\appendix
\section{Limits and scaling of the cycle time of a re-entrant line}

\subsection{Premises and stationary state}

A line has $J$ stations, each a single tool with an unlimited queue, which processes one lot at a time in order of arrival. Lots start as a Poisson stream of rate $r$ and follow one fixed route of $K$ steps. Step $k$ is done at station $\sigma(k)$, and station $i$ occurs $v_i$ times in the route; a returning lot joins the tail of the queue. Processing times are independent of each other and of the starts, and are exponentially distributed with one mean $s_i$ for all visits to station $i$. There is no transport time, tool failure, scrap or rework. The cycle time $T$ is the stationary mean time from the start of a lot to its completion. The work content and the utilisation of a station are
\begin{equation}
w_i=v_is_i,\qquad \rho_i=rw_i ,
\end{equation}
and $\rho_i<1$ is required at every station. These premises set the range of validity of all that follows.

The state $x$ of the line lists, for each station, the step numbers of the lots present, in order from the tool to the tail of the queue. With $\ell_i$ lots at station $i$, consider
\begin{equation}
\pi(x)=\prod_{i=1}^{J}(1-\rho_i)(rs_i)^{\ell_i}.
\label{eq:pi}
\end{equation}
Probability leaves $x$ at the rate $\pi(x)\,(r+\sum_{\ell_i>0}1/s_i)$, and it enters in two ways. First, the last lot at an occupied station $i$, which is at step $k$, may have just arrived. If $k=1$, the preceding state lacks this lot, has probability $\pi(x)/(rs_i)$ and passes into $x$ at rate $r$. If $k>1$, the preceding state has the lot on the tool $j=\sigma(k-1)$, has probability $\pi(x)s_j/s_i$ and passes into $x$ at rate $1/s_j$. In either case the flow is $\pi(x)/s_i$. Second, a lot may have just left the line from $j=\sigma(K)$; the preceding state has probability $\pi(x)rs_j$ and passes into $x$ at rate $1/s_j$, which gives the flow $r\pi(x)$. The inflows add up to the outflow, so Eq.~\eqref{eq:pi} is stationary.

Each of the $\ell_i$ places at station $i$ can carry any of $v_i$ step numbers. Summing over them gives
\begin{equation}
P(\ell_1,\dots,\ell_J)=\prod_{i=1}^{J}(1-\rho_i)\rho_i^{\ell_i}.
\end{equation}
This distribution is normalised because $\rho_i<1$, and the stationary state is unique because every state leads to the empty one. The mean number of lots at station $i$ is $\rho_i/(1-\rho_i)$. Little's law, $L=rT$, for the mean work in process $L$ of the whole line then gives
\begin{equation}
T=\sum_{i=1}^{J}T_i,\qquad T_i=\frac{v_is_i}{1-rv_is_i}=\frac{w_i}{1-\rho_i}.
\label{eq:T}
\end{equation}
By the same law applied to one station, $T_i$ is the mean time a lot spends there over all its visits. The order of the steps has dropped out, and the feedback of lots enters through the products $v_is_i$. Dividing a given work content among more and shorter visits therefore leaves $T$ unchanged, up to and including the limit $v_i\to\infty$ at fixed $w_i$.

\subsection{Dimensionless form}

Equation~\eqref{eq:T} contains $J$ times $w_i$ and one rate $r$, which form $J$ independent dimensionless groups. Let $w_b=\max_iw_i$. A station with $w_i=w_b$ is a bottleneck, $m$ is the number of bottlenecks, and $1/w_b$ is the capacity of the line. We take as groups the load $u=rw_b$ and the ratios $a_i=w_i/w_b$, one of which equals unity by definition. With the moments $M_k=\sum_iw_i^k$, the raw process time is $T_0=M_1$, and $W_0=T_0/w_b$ is the number of lots in a line running at capacity without waiting. The ratio of cycle time to raw process time is
\begin{equation}
X=\frac{T}{T_0}=\sum_i\frac{p_i}{1-ua_i},\qquad p_i=\frac{w_i}{T_0},\qquad \sum_ip_i=1 .
\end{equation}
The function $1/(1-ua)$ is convex and increasing in $a$. Jensen's inequality and $a_i\le1$ give
\begin{equation}
\frac{1}{1-u\bar a}\le X\le\frac{1}{1-u},\qquad \bar a=\sum_ip_ia_i=\frac{M_2}{T_0w_b},
\label{eq:bounds}
\end{equation}
and the two bounds coincide for a balanced line, in which all $w_i$ are equal. In terms of the spare capacity $\epsilon=1-u$ and the capacity margins $\epsilon_i=w_b/w_i-1$, Eq.~\eqref{eq:T} reads
\begin{equation}
\frac{T}{w_b}=\sum_i\frac{1}{\epsilon+\epsilon_i}.
\label{eq:poles}
\end{equation}

Multiplying every $w_i$ by a common factor and dividing $r$ by it leaves the groups unchanged and multiplies $T$ by that factor. Differentiating with respect to the factor, and using $\partial T_i/\partial r=T_i^2$, we find
\begin{equation}
\sum_i\frac{\partial\ln T}{\partial\ln w_i}=1+\eta,\qquad
\eta=\frac{\partial\ln T}{\partial\ln r}=\frac{r}{T}\sum_iT_i^2 .
\end{equation}
To first order, a fractional slowing of all tools at fixed $r$ thus lengthens the cycle time by $1+\eta$ times that fraction.

\subsection{A model bipolar line}

The model line has $n=6$ mask layers: buried layer, isolation, base, emitter, contact and metal. Each layer takes one visit to each of four repeated stations, for lithography, furnace treatment, etching and cleaning. Epitaxy and metal deposition are single-pass stations, visited once. The mean times in Table~\ref{tab:line} and the start rate $r=0.14$ lots per hour are assumed parameters, and all numbers below are results of this model.

\begin{table}[ht]
\centering
\caption{Stations of the model line, with assumed mean times $s_i$.}
\label{tab:line}
\begin{tabular}{lcccccc}
\hline
Station & $v_i$ & $s_i$ (h) & $w_i$ (h) & $\rho_i$ & $\epsilon_i$ & $T_i$ (h)\\
\hline
Lithography & 6 & 1.0 & 6.0 & 0.840 & 0 & 37.5\\
Furnace & 6 & 0.8 & 4.8 & 0.672 & 0.25 & 14.6\\
Etching & 6 & 0.6 & 3.6 & 0.504 & 0.67 & 7.3\\
Cleaning & 6 & 0.4 & 2.4 & 0.336 & 1.50 & 3.6\\
Epitaxy & 1 & 5.0 & 5.0 & 0.700 & 0.20 & 16.7\\
Metal & 1 & 2.0 & 2.0 & 0.280 & 2.00 & 2.8\\
\hline
\end{tabular}
\end{table}

Lithography is the bottleneck, with $m=1$ and $u=0.84$. The raw process time is $T_0=23.8$~h, so that $W_0=3.97$, and $\bar a=0.748$. Equation~\eqref{eq:T} gives $T=82.5$~h and $L=11.5$ lots. The ratio $X=3.46$ lies between the bounds 2.69 and 6.25 of Eq.~\eqref{eq:bounds}, and $\eta=3.35$.

\subsection{Start rate}

\paragraph{Light load.} Expanding each term of Eq.~\eqref{eq:T} as a geometric series gives
\begin{equation}
T=T_0+rM_2+r^2M_3+\dots+r^{N-1}M_N+\sum_i\rho_i^NT_i .
\label{eq:light}
\end{equation}
The last sum is positive and at most $u^NT$, so the first $N$ terms underestimate $T$ by a fraction of at most $u^N$. The leading waiting time, $rM_2=r\sum_iv_i^2s_i^2$, is quadratic in the numbers of visits. In dimensionless form $X=1+\bar au+O(u^2)$, so the lower bound in Eq.~\eqref{eq:bounds} has the correct initial slope. The model has $M_2=107$~h$^2$ and $M_3=520$~h$^3$.

\paragraph{Near capacity.} Let a prime mark a sum over the stations that are not bottlenecks, and define $c_0=\sum_i'1/\epsilon_i$ and $c_1=\sum_i'1/\epsilon_i^2$. Separating the bottlenecks in Eq.~\eqref{eq:poles} and expanding the other terms gives
\begin{equation}
\frac{T}{w_b}=\frac{m}{\epsilon}+c_0-c_1\epsilon+{\sum_i}'\frac{\epsilon^2}{\epsilon_i^2(\epsilon+\epsilon_i)} .
\label{eq:heavy}
\end{equation}
The bottlenecks supply the pole, and the leading correction $w_bc_0$ is the time spent at the other stations when the start rate reaches capacity. The first two terms are an upper bound, since $1/(\epsilon+\epsilon_i)<1/\epsilon_i$, and the first three are a lower bound, since the remainder is positive. The full power series in $\epsilon$ converges when $\epsilon$ is below the smallest nonzero margin. In the model that margin is 0.20, set by epitaxy, and $c_0=11.7$, $c_1=43.9$. Table~\ref{tab:load} compares the two expansions with Eq.~\eqref{eq:T}.

The plot below shows the cycle time of the model line against the load $u$, with all $w_i$ held fixed, together with three terms of Eq.~\eqref{eq:light} and two terms of Eq.~\eqref{eq:heavy}. The full result lies between the two: it rises from $T_0$ along the light-load series, which misses the pole, and approaches the near-capacity form from below as $u\to1$. At the operating point $u=0.84$ neither is accurate, the first being 41\% too low and the second 30\% too high.

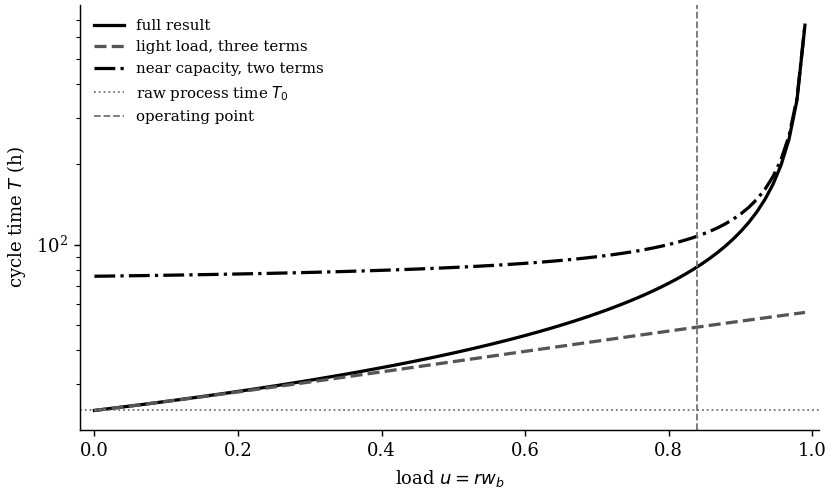

\begin{table}[ht]
\centering
\caption{Cycle time of the model line in hours: three terms of Eq.~\eqref{eq:light}, the full Eq.~\eqref{eq:T}, and two terms of Eq.~\eqref{eq:heavy}.}
\label{tab:load}
\begin{tabular}{cccc}
\hline
$u$ & Light load & Full & Near capacity\\
\hline
0.2 & 27.9 & 28.1 & 77.5\\
0.5 & 36.3 & 39.1 & 82.0\\
0.84 & 48.9 & 82.5 & 107.5\\
0.95 & 53.7 & 179.2 & 190.0\\
0.99 & 55.6 & 667.5 & 670.0\\
\hline
\end{tabular}
\end{table}

\paragraph{Crossovers.} Waiting equals processing at the load $u_X$ for which $X=2$. This load is unique because $X$ increases with $u$, and Eq.~\eqref{eq:bounds} confines it to
\begin{equation}
\frac12\le u_X\le\frac{1}{2\bar a}.
\label{eq:uX}
\end{equation}
The model has $u_X=0.626$, against an upper bound of 0.669.

A second crossover follows from the effective number of bottlenecks,
\begin{equation}
m_{\mathrm{eff}}=\frac{\epsilon T}{w_b}=m+{\sum_i}'\frac{\epsilon}{\epsilon+\epsilon_i},
\end{equation}
which falls from $W_0$ at zero load to $m$ at capacity. A station contributes $1-\epsilon_i/\epsilon+\dots$ for $\epsilon\gg\epsilon_i$ and $\epsilon/\epsilon_i-\dots$ for $\epsilon\ll\epsilon_i$. A nearly tied station therefore acts as a further bottleneck until the spare capacity falls to its margin, and the limits $\epsilon\to0$ and $\epsilon_i\to0$ of $m_{\mathrm{eff}}$ do not commute.

The bottlenecks account for the share $m/m_{\mathrm{eff}}$ of the cycle time. If $W_0>2m$, this share passes through one half at a single load $u_h$. The primed sum equals $m$ there and is less than $\epsilon c_0$, so $u_h<1-m/c_0$. The model has $u_h=0.877$, against the bound 0.914. Its operating point lies between $u_X$ and $u_h$: waiting exceeds processing, yet lithography accounts for less than half of the cycle time, namely 45\%.

\subsection{Work content, number of stations and balance}

At fixed $r$ the natural scale of a work content is $1/r$. The two regimes of one station follow from
\begin{equation}
T_i=w_i\,(1+\rho_i+\rho_i^2+\dots)=\frac{1}{r(1-\rho_i)}-\frac1r .
\end{equation}
The first form gives the linear regime $w_i\ll1/r$, and the second the pole at $w_i=1/r$ with its constant correction. Waiting at the station equals processing at $w_i=1/(2r)$. The marginal effect of added work and the saving from removing one visit are
\begin{equation}
\frac{\partial T}{\partial w_i}=\frac{1}{(1-\rho_i)^2},\qquad
T(v_i)-T(v_i-1)=\frac{s_i}{(1-\rho_i)(1-\rho_i+rs_i)} .
\end{equation}
In the model the derivative is 39.1 for lithography and 1.93 for metal deposition. Removing one lithography visit of 1.0~h saves 20.8~h of cycle time.

If the work $T_0$ is spread evenly over $J$ stations, each has $\bar w=T_0/J$ and $\bar\rho=rT_0/J$, and
\begin{equation}
T_{\mathrm{bal}}=\frac{T_0}{1-rT_0/J}=T_0+\frac{rT_0^2}{J-rT_0}.
\end{equation}
The waiting time is $rT_0^2/J$ to leading order for $J\gg rT_0$, equals $T_0$ at $J=2rT_0$, and diverges as $J$ falls to $rT_0$. For an uneven division write $w_i=\bar w(1+\delta_i)$ with $\sum_i\delta_i=0$. Each term of Eq.~\eqref{eq:T} splits into
\begin{equation}
\frac{T_i}{\bar w}=\frac{1}{1-\bar\rho}+\frac{\delta_i}{(1-\bar\rho)^2}
+\frac{\bar\rho\,\delta_i^2}{(1-\bar\rho)^2(1-\bar\rho-\bar\rho\delta_i)} .
\end{equation}
The linear terms cancel in the sum. The last term is not negative, because $1-\bar\rho-\bar\rho\delta_i=1-\rho_i>0$, so the balanced line minimises $T$ at given $r$, $T_0$ and $J$. With $\Delta^2=\sum_i\delta_i^2/J$,
\begin{equation}
\frac{T}{T_{\mathrm{bal}}}=1+\frac{\bar\rho\,\Delta^2}{(1-\bar\rho)^2}+O(\delta^3).
\label{eq:imb}
\end{equation}
The expansion converges for $\max_i|\delta_i|<(1-\bar\rho)/\bar\rho$, and the line reaches capacity when the largest $\delta_i$ reaches this value. The admissible imbalance thus vanishes as $\bar\rho\to1$. The model has $\bar\rho=0.555$, $\Delta^2=0.131$ and a largest $\delta_i$ of 0.513, against the limit 0.801. Balancing it would give $T_{\mathrm{bal}}=53.5$~h; the quadratic term of Eq.~\eqref{eq:imb} raises this to 73.2~h, and the higher terms bring it to 82.5~h.

\subsection{Number of mask layers}

Let $\mathcal R$ be the set of repeated stations, with $v_i=n$, and $\mathcal F$ the set of single-pass stations, with $v_i=1$. Let $s_R$ and $s_F$ be the longest mean times in the two sets, each attained at one station. We treat $n$ as continuous in the expansions; the line is described by their integer points. Equation~\eqref{eq:T} becomes
\begin{equation}
T=T_F+\sum_{\mathcal R}\frac{ns_i}{1-rns_i},\qquad T_F=\sum_{\mathcal F}\frac{s_i}{1-rs_i}.
\label{eq:layers}
\end{equation}
The capacity is $1/\max(s_F,ns_R)$. It is independent of $n$ below the crossover $n_\times=s_F/s_R$ and falls as $1/n$ above it. In the model $n_\times=5$: epitaxy is the bottleneck with fewer layers, lithography with more, and the two tie at $n_\times$, where $m=2$.

\paragraph{Fixed start rate.} With $rs_F<1$, stability requires $n<n_*=1/(rs_R)$. For $n\ll n_*$, with $S_k=\sum_{\mathcal R}s_i^k$,
\begin{equation}
T=T_F+nS_1+rn^2S_2+O(n^3).
\label{eq:fewlayers}
\end{equation}
The argument of Eq.~\eqref{eq:uX}, applied to the repeated stations alone, places the point where their waiting equals their processing between $n_*/2$ and $S_1/(2rS_2)$. Near $n_*$ the slowest repeated station contributes $n_*/[r(n_*-n)]-1/r$, and each other repeated station tends to $s_i/[r(s_R-s_i)]$, so that
\begin{equation}
T=\frac{n_*}{r(n_*-n)}+T_F+\frac1r\Bigl(\sum_{\mathcal R,\,s_i<s_R}\frac{s_i}{s_R-s_i}-1\Bigr)+O(n_*-n).
\label{eq:manylayers}
\end{equation}
The model has $T_F=19.4$~h, $S_1=2.80$~h, $rS_2=0.302$~h and $n_*=7.14$. The crossover lies at $n=4.36$, between the bounds 3.57 and 4.63. Equation~\eqref{eq:fewlayers} gives 30.6~h for three layers and Eq.~\eqref{eq:manylayers} gives 413.5~h for seven, to be compared with Table~\ref{tab:layers}. An eighth layer exceeds $n_*$ at this start rate.

\paragraph{Fixed load.} Below $n_\times$ a fixed $u$ means a fixed $r=u/s_F$, and $T$ increases with $n$ according to Eq.~\eqref{eq:layers}. Above $n_\times$ the start rate is $r=u/(ns_R)$, and
\begin{equation}
T=nA+\sum_{\mathcal F}\frac{s_i}{1-us_i/(ns_R)}
=nA+\sum_{\mathcal F}s_i+\frac{u}{ns_R}\sum_{\mathcal F}s_i^2+O(n^{-2}),
\label{eq:fixedu}
\end{equation}
where $A=\sum_{\mathcal R}s_i/(1-us_i/s_R)$. For many layers the cycle time grows linearly, with slope $A=10.5$~h per layer in the model, and the waiting at the single-pass stations decays as $1/n$.

This decay can outweigh the linear growth just above the crossover. With $n=n_\times(1+y)$, differentiation of the first form of Eq.~\eqref{eq:fixedu} gives
\begin{equation}
\frac{dT}{dn}=\frac{s_R}{\epsilon}-\frac{us_R}{(y+\epsilon)^2}+O(1),
\end{equation}
where the last term collects the other stations and stays bounded as $\epsilon\to0$. For small $\epsilon$ the slope is negative at $y=0$, so $T$ has a local maximum at $n_\times$. The slope vanishes where $(y+\epsilon)^2=\epsilon\,[1+O(\epsilon)]$, which puts a local minimum at
\begin{equation}
y=\sqrt\epsilon-\epsilon+O(\epsilon^{3/2}).
\end{equation}
For the model at $u=0.84$, the first form of Eq.~\eqref{eq:fixedu} has its minimum at $n=5.63$. At this load six layers take less time than five, because the start rate is lower by the factor $5/6$ and the queue at epitaxy shortens.

\begin{table}[ht]
\centering
\caption{The model line with $n$ layers, at fixed $r=0.14$ lots per hour and at fixed $u=0.84$. Times are in hours.}
\label{tab:layers}
\begin{tabular}{clccc}
\hline
$n$ & Bottleneck & $T_0$ & $T$ at fixed $r$ & $T$ at fixed $u$\\
\hline
3 & epitaxy & 15.4 & 32.1 & 48.4\\
4 & epitaxy & 18.2 & 40.0 & 59.6\\
5 & tie & 21.0 & 53.2 & 86.8\\
6 & lithography & 23.8 & 82.5 & 82.5\\
7 & lithography & 26.6 & 410.2 & 88.6\\
\hline
\end{tabular}
\end{table}

\subsection{Work in process and the cost of waiting}

The mean work in process $L=uW_0X$ increases with $u$, so it can replace the load as the independent variable. Equation~\eqref{eq:light} gives $L=W_0(u+\bar au^2+\dots)$, and Eq.~\eqref{eq:heavy} gives $L=m/\epsilon+c_0-m+O(\epsilon)$. Their inverses, for small and for large $L$, are
\begin{equation}
u=\frac{L}{W_0}-\bar a\frac{L^2}{W_0^2}+O(L^3),\qquad
u=1-\frac mL-\frac{m(c_0-m)}{L^2}+O(L^{-3}).
\end{equation}
The asymptotes $u=L/W_0$ and $u=1$ cross at $L=W_0$. There $uX=1$, and Eq.~\eqref{eq:bounds} gives $1/2\le u\le1/(1+\bar a)$. The model reaches $u=0.559$ at this point, against the upper bound 0.572.

Let each completed lot earn a margin $g$, and let each lot in process cost $\kappa$ per unit time. The ratio $\theta=g/\kappa$ is a time and adds one group, $\theta/w_b$. The profit rate $gr-\kappa L$ is concave in $r$ and is greatest where
\begin{equation}
\theta=\frac{dL}{dr}=\sum_i\frac{w_i}{(1-\rho_i)^2}=w_b\sum_i\frac{1+\epsilon_i}{(\epsilon+\epsilon_i)^2}.
\label{eq:opt}
\end{equation}
The right side rises from $T_0$ to infinity between zero load and capacity, so a positive optimal start rate requires $\theta>T_0$. Just above this threshold, $\theta=T_0+2M_2r+3M_3r^2+\dots$ inverts to
\begin{equation}
r=\frac{\theta-T_0}{2M_2}-\frac{3M_3(\theta-T_0)^2}{8M_2^3}+\dots
\end{equation}
For large $\theta$, Eq.~\eqref{eq:opt} becomes $\theta/w_b=m/\epsilon^2+c_0+c_1+O(\epsilon)$, whence
\begin{equation}
\epsilon=\sqrt{\frac{mw_b}{\theta}}\,\Bigl[1+\frac{\theta_c}{2\theta}+O(\theta^{-3/2})\Bigr],\qquad \theta_c=(c_0+c_1)w_b .
\label{eq:sqrt}
\end{equation}
The scale $\theta_c$ marks the crossover to the square-root regime, in which the optimal spare capacity falls as $\theta^{-1/2}$. The six-layer model has $\theta_c=334$~h. For an assumed $\theta=1000$~h, Eq.~\eqref{eq:sqrt} gives $u=0.923$ at leading order and $u=0.910$ with the correction. The root of Eq.~\eqref{eq:opt} is $u=0.914$, which corresponds to 0.152 lots per hour and a cycle time of 124~h.